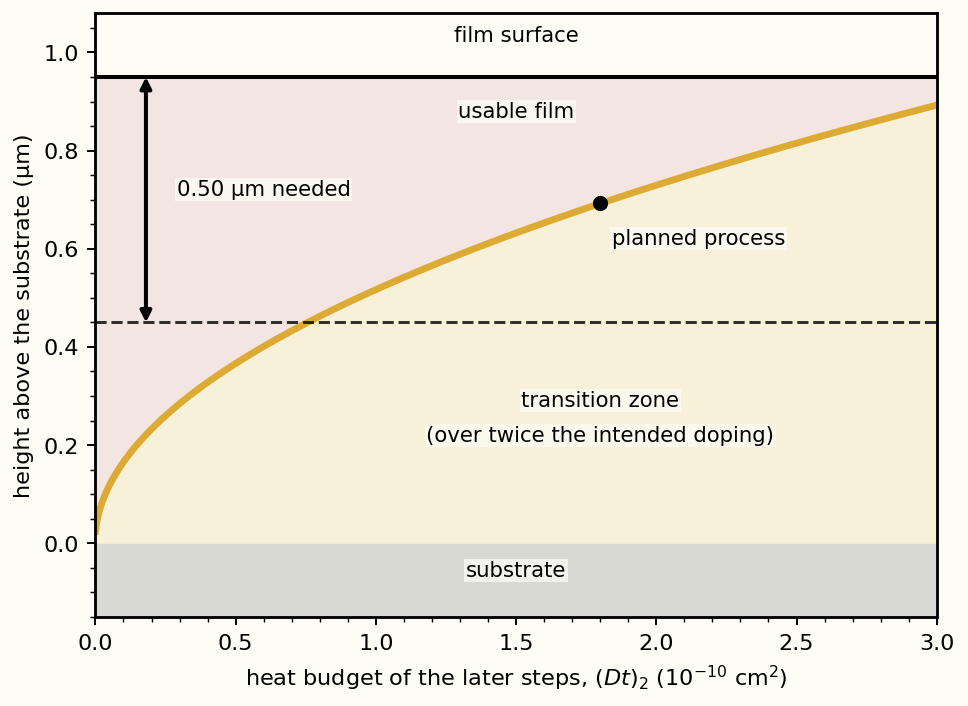

**Maite:** We need 0.50 µm of usable film, and the planned process leaves about half that. I read this as an epitaxy problem. The film grows at 1050 °C on a substrate doped to $1.8\times10^{19}$ cm⁻³, so dopant climbs into it during growth. I'd grow it colder.

**Tanvir:** I read it as a problem with what happens after growth. Look at the left edge, where the later steps contribute nothing. How high does the gold curve start?

**Maite:** Barely above the substrate. So that sliver is all that growth itself produces. Still, colder growth would win it back.

**Tanvir:** Not at the planned point. The diffusion length is $2\sqrt{Dt+(Dt)_2}$, with $D$ the diffusivity, $t$ the growth time and $(Dt)_2$ the budget of the later steps. The budgets add under the root, not the heights. Growth takes 32 s and gives $Dt\approx2.2\times10^{-13}$ cm², against $1.8\times10^{-10}$ cm² planned afterwards. Remove the growth term entirely and the black dot drops by less than a nanometre.

**Maite:** Then the epitaxy recipe stays, and you're right about the later steps. What budget can we allow them?

**Tanvir:** Follow the dashed line to the curve and read straight down. That is the ceiling for this 0.95 µm film. I'd specify $0.7\times10^{-10}$ cm², which sits just to its left.

**Maite:** That's a severe cut in furnace time.

**Tanvir:** In time, yes; in temperature, much less. The model uses a constant diffusivity close to arsenic's in silicon, with an activation energy of 3.99 eV. If the later steps all ran at 1050 °C, the same duration at about 1015 °C would bring the planned budget down to 0.7.

**Maite:** And if the device steps can't be changed?

**Tanvir:** Then keep the dot where it is and raise the film surface. The dot is at about 0.69 µm; add the 0.50 µm we need.

**Maite:** So 1.19 µm, say 1.2 as the minimum. Doesn't the longer growth push the dot up again?

**Tanvir:** By nothing you could see here. It adds under ten seconds at the same growth rate, and we've just seen how little the whole growth time matters.

**Maite:** Then 1.2 µm if the heat budget is fixed, or $0.7\times10^{-10}$ cm² if the thickness is. Both leave only 0.01 to 0.02 µm to spare, so thickness variation across the wafer has to be added on top.

**Tanvir:** Agreed. And "usable" here means total doping no more than twice the intended level. A device that needs a flatter profile needs a stricter limit, and with it a thicker film or a smaller budget.